\section{Stokes--Wilson strain broadening and the Williamson--Hall line}

A powder diffraction line is broadened by the finite size of the crystallites and by the spread of their lattice spacings. We derive both widths from the scattered amplitude and use their different dependence on the Bragg angle to separate them.

\subsection{Premises and conventions}

Radiation of wavelength $\lambda$ is scattered through the angle $2\theta'$. The scattering vector $\mathbf{s}$ has length $s=2\sin\theta'/\lambda$, with no factor $2\pi$. A reflection $hkl$ of the unstrained lattice has spacing $d$, reciprocal-lattice vector $\mathbf{g}$ and Bragg angle $\theta$, related by
\begin{equation}
g=\frac{1}{d}=\frac{2\sin\theta}{\lambda}.
\label{eq:bragg}
\end{equation}
The \emph{integral breadth} of a line is its area divided by its height at the centre. We write it as $b$ on the scale of $s$, and as $\beta$ on the scale of $2\theta'$, in radians. Strain is positive in extension. The premises are these.

\begin{enumerate}
\item Scattering is kinematic, the radiation is monochromatic, and the instrument adds no width.
\item The crystallites are convex, randomly oriented and large compared with $d$. Their intensities add.
\item Distortion moves the unit cell at $\mathbf{r}$ by a continuous displacement $\mathbf{u}(\mathbf{r})$ without changing its structure factor. The gradients of $\mathbf{u}$ are small compared with unity.
\item The line is narrow. Across it the structure factor and the angular intensity factors are taken as constant, $s$ is taken as linear in $\theta'$, and a sphere of constant $s$ is replaced by its tangent plane.
\item The strain along $\mathbf{g}$, averaged over a length $L$, has a probability density $p(\epsilon)$ that is even, peaks at zero and is independent of $L$.
\end{enumerate}

By premise 4, $\mathrm{d}s=(\cos\theta/\lambda)\,\mathrm{d}(2\theta')$ across the line, so the two breadths are related by
\begin{equation}
\beta=\frac{\lambda\,b}{\cos\theta}.
\label{eq:convert}
\end{equation}

\subsection{The line profile as a Fourier integral}

Put $\mathbf{s}=\mathbf{g}+\mathbf{q}$, take the $z$ axis along $\mathbf{g}$, and let $u$ be the $z$ component of $\mathbf{u}$. A cell scatters with the phase $2\pi(\mathbf{g}+\mathbf{q})\cdot(\mathbf{r}+\mathbf{u})$. The product $\mathbf{g}\cdot\mathbf{r}$ is an integer, and premise 3 lets us drop $\mathbf{q}\cdot\mathbf{u}$ beside $\mathbf{q}\cdot\mathbf{r}$. By premise 2 the sum over cells becomes an integral, and the amplitude from one crystallite is
\begin{equation}
\Psi(\mathbf{q})\propto\int\chi(\mathbf{r})\exp\bigl\{2\pi i\,[\mathbf{q}\cdot\mathbf{r}+g\,u(\mathbf{r})]\bigr\}\,\mathrm{d}^3r ,
\end{equation}
where $\chi$ is 1 inside the crystallite and 0 outside.

Averaging over orientations amounts to integrating $|\Psi|^2$ over a sphere of constant $s$, which premise 4 replaces by the plane $q_z=q\equiv s-g$. Now $|\Psi|^2$ is a double integral over pairs of points, and integration over $q_x$ and $q_y$ produces delta functions that give the two points equal $x$ and equal $y$. The remaining pairs are separated by a distance $L$ along $z$, and their displacements differ by $L\epsilon_L$, where
\begin{equation}
\epsilon_L=\frac{u(\mathbf{r}+L\hat{\mathbf{z}})-u(\mathbf{r})}{L}
\end{equation}
is the averaged strain of premise 5. Summing over crystallites of total volume $V$, we obtain the profile
\begin{equation}
I(q)=\int_{-\infty}^{\infty}A(L)\exp(2\pi i qL)\,\mathrm{d}L ,
\label{eq:profile}
\end{equation}
with
\begin{equation}
A(L)=\frac{1}{V}\sum\int\chi(\mathbf{r})\,\chi(\mathbf{r}+L\hat{\mathbf{z}})\exp(2\pi i gL\epsilon_L)\,\mathrm{d}^3r .
\end{equation}
The area under $I$ is $A(0)=1$. Hence
\begin{equation}
\frac{1}{b}=I(0)=\int_{-\infty}^{\infty}A(L)\,\mathrm{d}L .
\label{eq:breadth}
\end{equation}

Let $A_S(L)$ be the value of $A(L)$ without strain, that is, the fraction of points whose partner at distance $L$ lies in the same crystallite. Dividing $A$ by $A_S$ leaves an average over these pairs:
\begin{equation}
A(L)=A_S(L)\,A_D(L),\qquad A_D(L)=\bigl\langle\exp(2\pi i gL\epsilon_L)\bigr\rangle .
\label{eq:product}
\end{equation}
By the convolution theorem, the line is the convolution of a size profile $I_S$ and a distortion profile $I_D$, the transforms of $A_S$ and $A_D$. Equation~\eqref{eq:breadth} applies to each separately.

\subsection{Size broadening}

Divide the crystallites into columns of equal cross-section parallel to $\mathbf{g}$. Let $n(M)$ be the normalised distribution of column lengths $M$, with finite moments $\langle M\rangle$ and $\langle M^2\rangle$. In a column with $M>|L|$, the points that have a partner occupy the length $M-|L|$, so
\begin{equation}
A_S(L)=\frac{1}{\langle M\rangle}\int_{|L|}^{\infty}(M-|L|)\,n(M)\,\mathrm{d}M .
\label{eq:size}
\end{equation}
The integral of $M-|L|$ from $L=-M$ to $M$ is $M^2$. Exchanging the order of integration in Eq.~\eqref{eq:breadth} therefore gives
\begin{equation}
\frac{1}{b_S}=\frac{\langle M^2\rangle}{\langle M\rangle}\equiv\langle L\rangle_V .
\end{equation}
Since the volume of a column is proportional to $M$, $\langle L\rangle_V$ is the volume-weighted mean column length. With Eq.~\eqref{eq:convert} we have the Scherrer equation for the integral breadth,
\begin{equation}
\beta_S=\frac{\lambda}{\langle L\rangle_V\cos\theta}.
\label{eq:scherrer}
\end{equation}

\subsection{Strain broadening}

By premise 5 the same density $p$ serves for every $L$ in Eq.~\eqref{eq:product}. The integration over $L$ then yields a delta function:
\begin{equation}
I_D(q)=\iint p(\epsilon)\exp[2\pi iL(q+g\epsilon)]\,\mathrm{d}L\,\mathrm{d}\epsilon
=\frac{1}{g}\,p\!\left(-\frac{q}{g}\right).
\label{eq:strainprofile}
\end{equation}
The distortion profile is a rescaled copy of the strain distribution, and its breadth is
\begin{equation}
b_D=\frac{g}{p(0)}=2eg,\qquad e\equiv\frac{1}{2p(0)} .
\label{eq:edef}
\end{equation}
So defined, $e$ is the half-width of the rectangular distribution that has the same area and height as $p$. Equations~\eqref{eq:bragg} and \eqref{eq:convert} turn this into the Stokes--Wilson relation,
\begin{equation}
\beta_D=4e\tan\theta .
\label{eq:sw}
\end{equation}

Bragg's law shows where the factor 4 comes from. Differentiating $2d\sin\theta=\lambda$ at fixed $\lambda$ gives $\delta d/d+\cot\theta\,\delta\theta=0$, so a strain $\epsilon=\delta d/d$ shifts the scattering angle by
\begin{equation}
\delta(2\theta)=-2\epsilon\tan\theta .
\end{equation}
A strain distribution of integral breadth $2e$ thus maps onto a line of breadth $2\tan\theta\times2e$.

The relation of $e$ to the root-mean-square strain depends on the shape of $p$. For a Gaussian,
\begin{equation}
p(\epsilon)=\frac{\exp\bigl(-\epsilon^2/2\langle\epsilon^2\rangle\bigr)}{\sqrt{2\pi\langle\epsilon^2\rangle}},
\qquad
e=\sqrt{\frac{\pi}{2}}\;\langle\epsilon^2\rangle^{1/2}.
\label{eq:gauss}
\end{equation}

\subsection{Combining the breadths}

The breadth of a convolution depends on the shapes of its components, so a further premise is needed. A Lorentzian of unit area and breadth $b$, and its Fourier coefficient, are
\begin{equation}
I(q)=\frac{b}{b^2+\pi^2q^2},\qquad A(L)=\exp(-2b|L|).
\label{eq:lorentz}
\end{equation}
If both components are Lorentzian, the exponents add in Eq.~\eqref{eq:product}, and $b=b_S+b_D$. Then $\beta=\beta_S+\beta_D$, and multiplication by $\cos\theta$ gives the \emph{Williamson--Hall line},
\begin{equation}
\beta\cos\theta=\frac{\lambda}{\langle L\rangle_V}+4e\sin\theta .
\label{eq:wh}
\end{equation}
For reflections that share $\langle L\rangle_V$ and $e$, a plot of $\beta\cos\theta$ against $\sin\theta$ is straight, with intercept $\lambda/\langle L\rangle_V$ and slope $4e$. Both quantities are defined along the direction of $\mathbf{g}$, so successive orders of one reflection share them. Reflections in different directions lie on the same line if both quantities have the same values in those directions.

For a Gaussian the corresponding pair is
\begin{equation}
I(q)=\frac{1}{b}\exp\!\left(-\frac{\pi q^2}{b^2}\right),\qquad A(L)=\exp(-\pi b^2L^2).
\end{equation}
If both components are Gaussian, adding the exponents gives $b^2=b_S^2+b_D^2$, or
\begin{equation}
(\beta\cos\theta)^2=\left(\frac{\lambda}{\langle L\rangle_V}\right)^2+(4e\sin\theta)^2 .
\label{eq:whg}
\end{equation}

Each choice of shapes is a statement about the microstructure. The exponential distribution $n(M)=\exp(-M/\langle M\rangle)/\langle M\rangle$ gives $A_S=\exp(-|L|/\langle M\rangle)$ in Eq.~\eqref{eq:size}, hence a Lorentzian size profile with $\langle L\rangle_V=2\langle M\rangle$. By Eqs.~\eqref{eq:strainprofile} and \eqref{eq:lorentz}, a Lorentzian distortion profile requires $p(\epsilon)=2e/(4e^2+\pi^2\epsilon^2)$, whose second moment diverges. Under the premises of Eq.~\eqref{eq:wh}, therefore, $e$ is defined by Eq.~\eqref{eq:edef}, and the conversion in Eq.~\eqref{eq:gauss} does not apply.

Differentiating Eq.~\eqref{eq:size} gives $\mathrm{d}A_S/\mathrm{d}L=-1/\langle M\rangle$ as $L\to0^+$, whereas a Gaussian starts with zero slope. No column distribution with a finite mean produces a Gaussian size profile. Equation~\eqref{eq:whg} thus replaces the size profile by a Gaussian of the same breadth.

For exponentially distributed columns with Gaussian strain, the line is a Lorentzian convolved with a Gaussian, a Voigt profile. Equation~\eqref{eq:breadth} becomes
\begin{equation}
\frac{1}{b}=2\int_0^{\infty}\exp(-2b_SL-\pi b_D^2L^2)\,\mathrm{d}L .
\end{equation}
With $k=b_S/(\sqrt{\pi}\,b_D)$ and $t=\sqrt{\pi}\,b_DL+k$, the exponent is $k^2-t^2$ and $t$ runs from $k$ to infinity. It follows that
\begin{equation}
b=b_D\,\frac{\exp(-k^2)}{\operatorname{erfc}k}.
\label{eq:voigt}
\end{equation}

\subsection{Illustration: a model aluminium powder}

Consider X-rays of wavelength 0.154 nm and a model fcc powder with an assumed lattice parameter of 0.4 nm. The column lengths are assumed to be exponentially distributed, with $\langle L\rangle_V$ equal to 40 nm in every direction. Each crystallite is assumed to carry a uniform, traceless residual stress $\sigma_{ij}$, independent of its size, shape and orientation, drawn from the isotropic Gaussian ensemble with zero mean and
\begin{equation}
\langle\sigma_{ij}\sigma_{mn}\rangle=\tau^2\left(\delta_{im}\delta_{jn}+\delta_{in}\delta_{jm}-\tfrac{2}{3}\delta_{ij}\delta_{mn}\right).
\end{equation}
We assume a root-mean-square shear stress $\tau$ of 60 MPa. The strain is then Gaussian and uniform along each column, so premise 5 holds. For the stiffnesses we use the compiled room-temperature values for bulk Al listed by Blaschke: $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa and $C_{44}$ = 28.34 GPa.

For a traceless stress, Hooke's law in the cubic axes gives the strain $(\sigma_{12}+\sigma_{23}+\sigma_{31})/3C_{44}$ along $[111]$ and $\sigma_{11}/(C_{11}-C_{12})$ along $[100]$. The three shear stresses are uncorrelated, each with variance $\tau^2$, and $\langle\sigma_{11}^2\rangle=4\tau^2/3$. Hence
\begin{equation}
\langle\epsilon^2\rangle^{1/2}_{111}=\frac{\tau}{\sqrt{3}\,C_{44}},\qquad
\langle\epsilon^2\rangle^{1/2}_{100}=\frac{2\tau}{\sqrt{3}\,(C_{11}-C_{12})}.
\end{equation}
These strains are 0.122\,\% and 0.150\,\%. Their ratio, $2C_{44}/(C_{11}-C_{12})$ = 1.22, differs from unity, so we treat the two directions separately. Equations~\eqref{eq:scherrer}, \eqref{eq:sw}, \eqref{eq:gauss} and \eqref{eq:voigt} give the following angles and breadths, all in degrees.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$hkl$ & $2\theta$ & $\beta_S$ & $\beta_D$ & $\beta$ (Voigt) & $\beta_S+\beta_D$ & $(\beta_S^2+\beta_D^2)^{1/2}$ \\
\hline
111 & 39.0 & 0.234 & 0.124 & 0.302 & 0.358 & 0.265 \\
222 & 83.6 & 0.296 & 0.314 & 0.524 & 0.610 & 0.432 \\
200 & 45.3 & 0.239 & 0.179 & 0.354 & 0.418 & 0.299 \\
400 & 100.7 & 0.346 & 0.518 & 0.757 & 0.864 & 0.623 \\
\hline
\end{tabular}
\end{center}

In each row the Voigt breadth lies between the quadratic and the linear sum. Now treat the Voigt breadths as data, with $b_1$ and $b_2$ the values of $\beta\cos\theta/\lambda$ for the orders at $g$ and $2g$. The line of Eq.~\eqref{eq:wh} through the two points gives
\begin{equation}
\frac{1}{\langle L\rangle_V}=2b_1-b_2,\qquad e=\frac{b_2-b_1}{2g},
\end{equation}
whereas Eq.~\eqref{eq:whg} gives
\begin{equation}
\frac{1}{\langle L\rangle_V^2}=\frac{4b_1^2-b_2^2}{3},\qquad e^2=\frac{b_2^2-b_1^2}{12g^2}.
\end{equation}

\begin{center}
\begin{tabular}{lcccc}
\hline
 & \multicolumn{2}{c}{111 and 222} & \multicolumn{2}{c}{200 and 400} \\
 & $\langle L\rangle_V$ (nm) & $e$ (\%) & $\langle L\rangle_V$ (nm) & $e$ (\%) \\
\hline
Model values & 40.0 & 0.153 & 40.0 & 0.187 \\
Lorentzian addition & 49.2 & 0.138 & 51.6 & 0.177 \\
Gaussian addition & 36.8 & 0.202 & 34.7 & 0.232 \\
\hline
\end{tabular}
\end{center}

For this model powder the Williamson--Hall line overestimates the column length and underestimates the strain, and Gaussian addition errs in the opposite sense. In both directions the two rules bracket the model's values of $\langle L\rangle_V$ and $e$.

Why do the two rules miss the column length in opposite senses? The plot shows $\beta\cos\theta$ against $\sin\theta$ for the Voigt breadth along $[111]$, with $\langle L\rangle_V$ = 40 nm and $e$ = 0.153\,\%, together with Eqs.~\eqref{eq:wh} and \eqref{eq:whg} drawn through the 111 and 222 points. The Voigt curve is convex, so the straight line reaches the axis at 0.179 degrees, below the model's $\lambda/\langle L\rangle_V$ of 0.221 degrees, whereas the curve for Gaussian addition levels off above it, at 0.240 degrees.

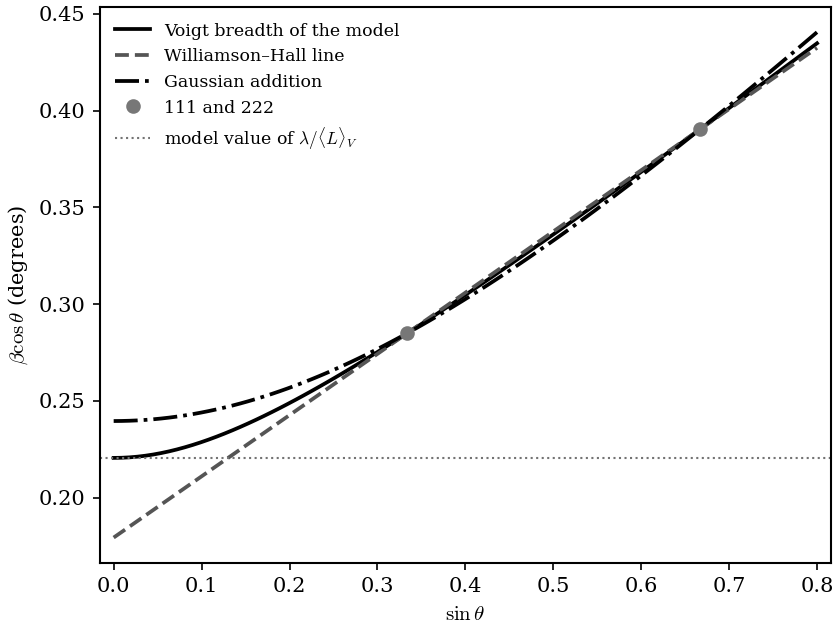

